Dear colleague,

Two power laws suffice to find the dynamical exponent $z$ and the correlation-length exponent $\nu$ of an ordering transition in your $^{87}$Rb chain. One governs the defects left by a sweep through the transition, the other the heat left by a sweep that stops on it. I derive both, invert them for a set of readings, and follow the errors through.

**The model.** Treat each atom as a two-level system, with

$$H=\frac{\hbar\Omega}{2}\sum_i\sigma_i^x-\hbar\Delta\sum_i\Pi_i+\sum_{i<j}V_{ij}\Pi_i\Pi_j .$$

Here $\sigma_i^x$ couples the ground and Rydberg states, $\Pi_i$ projects on the Rydberg state, $\Omega$ is the Rabi frequency, $\Delta$ the detuning and $V_{ij}$ the interaction energy. I assume that, for two choices of $V_{ij}$, raising $\Delta$ through a known value $\Delta_c$ produces a continuous transition to a state with every second atom ($\mathbb Z_2$) or every third atom ($\mathbb Z_3$) excited. With $\epsilon=(\Delta-\Delta_c)/\Delta_0$ and a fixed scale $\Delta_0$, the gap and correlation length near each transition are

$$E=E_0|\epsilon|^{z\nu},\qquad \xi=\xi_0|\epsilon|^{-\nu}.$$

The chain is infinite and isolated. The sweep is switched on smoothly in the ground state, far on the disordered side, and then follows $\epsilon=\operatorname{sgn}(t)\,|t/\tau|^r$ with $r>0$. I keep the dimension $d$ general until the data enter.

**Defects.** The Kibble–Zurek premise is that the system follows its ground state while the rate $|\dot E|/E$ is below $E/\hbar$, and keeps the correlation length reached when the two become equal. Since $E=E_0|t/\tau|^{rz\nu}$, this happens at a time $\hat t$ with

$$\frac{\hbar rz\nu}{|\hat t|}=E_0\left|\frac{\hat t}{\tau}\right|^{rz\nu},\qquad\text{so}\qquad \left|\frac{\hat t}{\tau}\right|=\left(\frac{\hbar rz\nu}{E_0\tau}\right)^{1/(1+rz\nu)} .$$

I take $\tau$ long enough for $\hat t$ to lie where the power laws for $E$ and $\xi$ hold. The frozen length is then

$$\hat\xi=\xi_0\left(\frac{E_0\tau}{\hbar rz\nu}\right)^{r\nu/(1+rz\nu)} .$$

The defects are walls between domains that occupy different sublattices. If each volume $\hat\xi^{\,d}$ holds a fixed mean number of them, and none is lost before you count, their density is

$$n\propto\tau^{-a_r},\qquad a_r=\frac{d\,r\nu}{1+rz\nu}.$$

**Heat.** Now stop a linear ramp ($r=1$) at $\epsilon=0$, and let the heat $Q$ be the energy per site above the ground state there. I model the excitations as independent two-level modes with wave number $k$ below a cutoff $\Lambda$. The Hamiltonian of each is $k^z$ times a smooth function of $\epsilon k^{-1/\nu}$, so its final gap is $E_k\propto k^z$. Written in the time variable $k^zt$, its Schrödinger equation contains the single parameter $\tau k^{z+1/\nu}$. Because $\hat\xi^{\,z+1/\nu}\propto\tau$, the excitation probability $P$ is a function of $u=k\hat\xi$, and

$$Q\propto\int_0^\Lambda k^{d+z-1}P\,dk=\hat\xi^{-(d+z)}\int_0^{\Lambda\hat\xi}u^{d+z-1}P(u)\,du .$$

The prefactor scales as $\tau^{-b}$, with

$$b=\frac{(d+z)\nu}{1+z\nu}.$$

The integral converges at small $u$ because $P\le1$. For large $u$, first-order adiabatic perturbation theory gives an amplitude of modulus $\hbar|\dot\epsilon\,\langle1_k|\partial_\epsilon 0_k\rangle|/E_k$, evaluated at the end of the ramp, where $|0_k\rangle$ and $|1_k\rangle$ are the mode's eigenstates. The matrix element, which I assume nonzero, scales as $k^{-1/\nu}$. Hence $P\propto u^{-2(z+1/\nu)}$, and the integrand behaves as $u^{(b-2)(z+1/\nu)-1}$. The integral tends to a constant for $b<2$, grows logarithmically for $b=2$, and grows as $\tau^{b-2}$ for $b>2$. For long ramps, therefore,

$$Q\propto\begin{cases}\tau^{-b}, & b<2,\\ \tau^{-2}\ln\tau, & b=2,\\ \tau^{-2}, & b>2.\end{cases}$$

A heat exponent below 2 measures $b$, whereas an exponent of 2 merely bounds it from below.

**The data.** These readings are made for the exercise and rounded as data are. All ramps are linear and are taken to obey the asymptotic laws above. The densities have relative standard errors $s_n$ = 2% and the heats $s_Q$ = 4%, all independent; $\tau$ has no error. Densities are in walls per thousand sites, and $Q/h$ is in kHz.

| $\tau$ (µs) | $n$, $\mathbb Z_2$ | $Q/h$, $\mathbb Z_2$ | $n$, $\mathbb Z_3$ | $Q/h$, $\mathbb Z_3$ |
|---|---|---|---|---|
| 1 | 81.1 | 38.8 | 88.7 | 51.5 |
| 2 | 55.4 | 20.8 | 67 | 25.6 |
| 4 | 40.7 | 9.65 | 47.4 | 14.6 |
| 8 | 27.9 | 5.18 | 34.4 | 7.70 |
| 16 | 19.9 | 2.53 | 26 | 3.97 |

**The slopes.** Write $a=a_1$. Let $x_i$ be $\ln\tau_i$ minus its mean over the five ramps, and put $S=\sum_i x_i^2$ and $w_i=x_i/S$. Least squares on the logarithms gives

$$a=-\sum_i w_i\ln n_i,\qquad b=-\sum_i w_i\ln Q_i .$$

Since $\sum_i w_i=0$, units and any constant calibration factor drop out. To first order the error of a logarithm is the relative error of the reading, and $\sum_i w_i^2=1/S$, so

$$\sigma_a=s_n/\sqrt S,\qquad \sigma_b=s_Q/\sqrt S .$$

With $S$ = 4.80 the fits give:

| | $\mathbb Z_2$ | $\mathbb Z_3$ |
|---|---|---|
| $a$ | 0.504 ± 0.009 | 0.450 ± 0.009 |
| $b$ | 0.988 ± 0.018 | 0.913 ± 0.018 |
| $\chi^2$, densities | 2.6 | 3.1 |
| $\chi^2$, heats | 2.7 | 2.3 |

Each $\chi^2$, the sum of squared residuals in units of their reading's variance, has three degrees of freedom and thus an expected value of 3. Both heat exponents lie more than ten standard errors below 2, so we may identify them with $b$.

**The inversion.** For $d=1$ we have $1/a=z+1/\nu$, so the counts fix one combination of the two exponents. The heat separates them through $b/a=1+z$:

$$z=\frac ba-1,\qquad \nu=\frac aD,\qquad D=1+a-b .$$

Small changes of the slopes produce

$$\delta z=\frac{a\,\delta b-b\,\delta a}{a^2},\qquad \delta\nu=\frac{(1-b)\,\delta a+a\,\delta b}{D^2}.$$

Squaring and averaging, with $\delta a$ and $\delta b$ independent, gives

$$\sigma_z^2=\frac{b^2\sigma_a^2+a^2\sigma_b^2}{a^4},\qquad \sigma_\nu^2=\frac{(1-b)^2\sigma_a^2+a^2\sigma_b^2}{D^4},$$

and averaging the product gives

$$\operatorname{cov}(z,\nu)=\frac{a^2\sigma_b^2-b(1-b)\sigma_a^2}{a^2D^2}.$$

| | $\mathbb Z_2$ | $\mathbb Z_3$ |
|---|---|---|
| $z$ | 0.96 ± 0.05 | 1.03 ± 0.06 |
| $\nu$ | 0.977 ± 0.035 | 0.838 ± 0.029 |
| $\operatorname{cov}(z,\nu)/\sigma_z\sigma_\nu$ | 0.71 | 0.63 |

These are the model's parameters for the made-up readings. Each lies within one standard error of the corresponding Ising value ($z=\nu=1$) for $\mathbb Z_2$, or three-state Potts value ($z=1$, $\nu=5/6$) for $\mathbb Z_3$. The two values of $\nu$ differ by 3.1 standard errors of their difference.

At $b=1$ the inversion gives $\nu=1$ whatever $a$ is, which is why the factor $1-b$ suppresses the counting error. The counts supply 0.013% of the variance of $\nu$ for $\mathbb Z_2$ and 0.93% for $\mathbb Z_3$. To sharpen $\nu$, you should therefore improve the heat readings.

Which pairs $(z,\nu)$ does each measurement allow on its own? With $d=1$ and the slopes held at their fitted values, the plot shows $\nu=1/(1/a-z)$ from the counts and $\nu=b/[1+(1-b)z]$ from the heat, which cross at $z$ = 0.96, $\nu$ = 0.977 for $\mathbb Z_2$ and at $z$ = 1.03, $\nu$ = 0.838 for $\mathbb Z_3$. The heat curves are nearly horizontal because $b$ is close to 1, so an error in the counts slides each crossing along $z$ and hardly changes $\nu$.

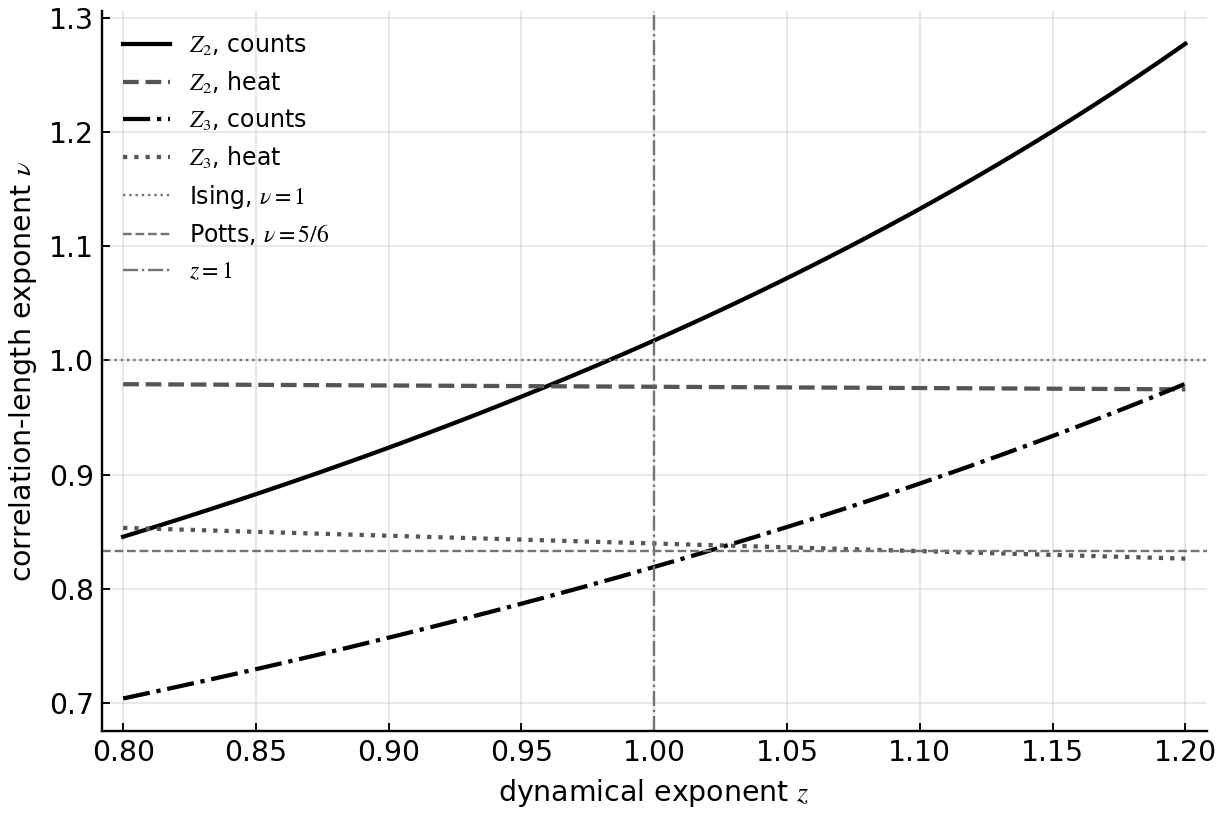

**A systematic error.** Suppose that false detections add a constant $n_b$ to every density. Then $\delta\ln n_i=n_b/n_i$ to first order, and

$$\delta a=-n_b\sum_i\frac{w_i}{n_i},\qquad \delta z=-\frac{b\,\delta a}{a^2},\qquad \delta\nu=\frac{(1-b)\,\delta a}{D^2}.$$

The background flattens the decay and makes the inferred $z$ too large. An assumed background of 1 wall per thousand sites raises $z$ by 0.052 for $\mathbb Z_2$ and by 0.045 for $\mathbb Z_3$, while lowering $\nu$ by 0.0006 and 0.0030. To keep the bias in $z$ below its statistical error, you must know the background to within 1.0 and 1.3 walls per thousand sites, respectively.

**A prediction.** For a quadratic ramp, $r=2$, the defect exponent obeys $1/a_2=z+1/(2\nu)$. Expressing it through the independent slopes takes care of the correlation between $z$ and $\nu$:

$$a_2=\frac{2a}{1+b-a},\qquad \sigma_{a_2}=\frac{2\sqrt{(1+b)^2\sigma_a^2+a^2\sigma_b^2}}{(1+b-a)^2}.$$

The readings predict $a_2$ = 0.680 ± 0.018 for $\mathbb Z_2$ and $a_2$ = 0.616 ± 0.018 for $\mathbb Z_3$. Counting walls after quadratic ramps would thus let you test the model with no exponent left to adjust.